# When does direction matter for a pair of NV spins?

Two nitrogen-vacancy centres with parallel axes, a distance $r$ apart, shift each other's resonance by the dipolar coupling

$$J=\frac{52.04\ \text{MHz nm}^3}{r^3}\,(1-3\cos^2\theta),$$

where $\theta$ is the angle between the axes and the line joining the centres. A controlled-phase gate takes the time $T=1/(2|J|)$. Distance enters as a cube, while direction enters through a factor of order one that can vanish. Which of them decides whether a pair is useful depends on the fidelity $F$ demanded.

The map places one centre at the origin and the second anywhere in a plane containing the axes. It treats the spins as point dipoles with well-separated resonances. Each qubit dephases independently and exponentially, with an assumed coherence time $T_2=100\ \mu$s. Under such noise the completed gate entangles the pair when $F>0.5$, inside the outer contour.

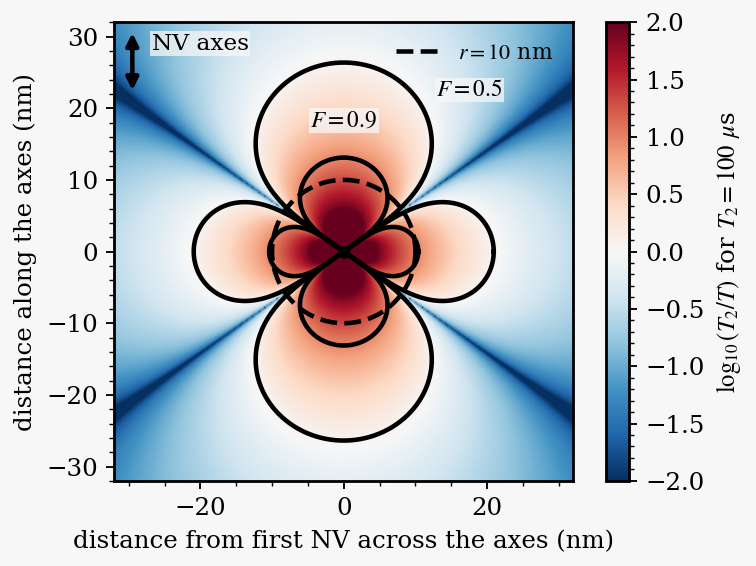

## Counting directions on the dashed circle

Rotated about the vertical axis, the dashed circle becomes a sphere holding every possible partner at 10 nm. The area of a sphere between two horizontal planes is proportional to their separation, so heights on the figure measure fractions of all directions. The upper half suffices, by symmetry.

Take $F=0.9$ first. From its top, the circle lies inside the inner contour down to a height of about 8 nm, which gives a cap 2 nm tall. It enters the side lobe again just above the horizontal axis. Read the height of that lower crossing, add it to the 2 nm, and divide by 10 nm: about 40% of randomly chosen directions reach this fidelity. Direction rejects more than half of the pairs, although all have the same separation.

For entanglement alone, the circle leaves the outer contour only where it crosses the narrow blue wedge. The coupling law puts the edges of this gap at heights of 5.45 and 6.08 nm, so only about 6% of directions fail. At 10 nm, direction is a minor concern for making entanglement and a major one for making a good gate.

## How the balance shifts with distance

The two contours have the same shape, because each is a curve of constant $|J|$. Compare their tips along any lobe: the outer one reaches almost exactly twice as far. A sphere of 20 nm therefore meets the outer contour as the 10 nm sphere meets the inner one, and again only about 40% of directions succeed, this time at mere entanglement.

Beyond the tips of the outer side lobes, partners beside the first centre are lost altogether, and only those near the vertical axis remain. Their advantage is modest: the coupling there is twice as strong, but the cube law turns this into only $2^{1/3}\approx1.26$ times the reach.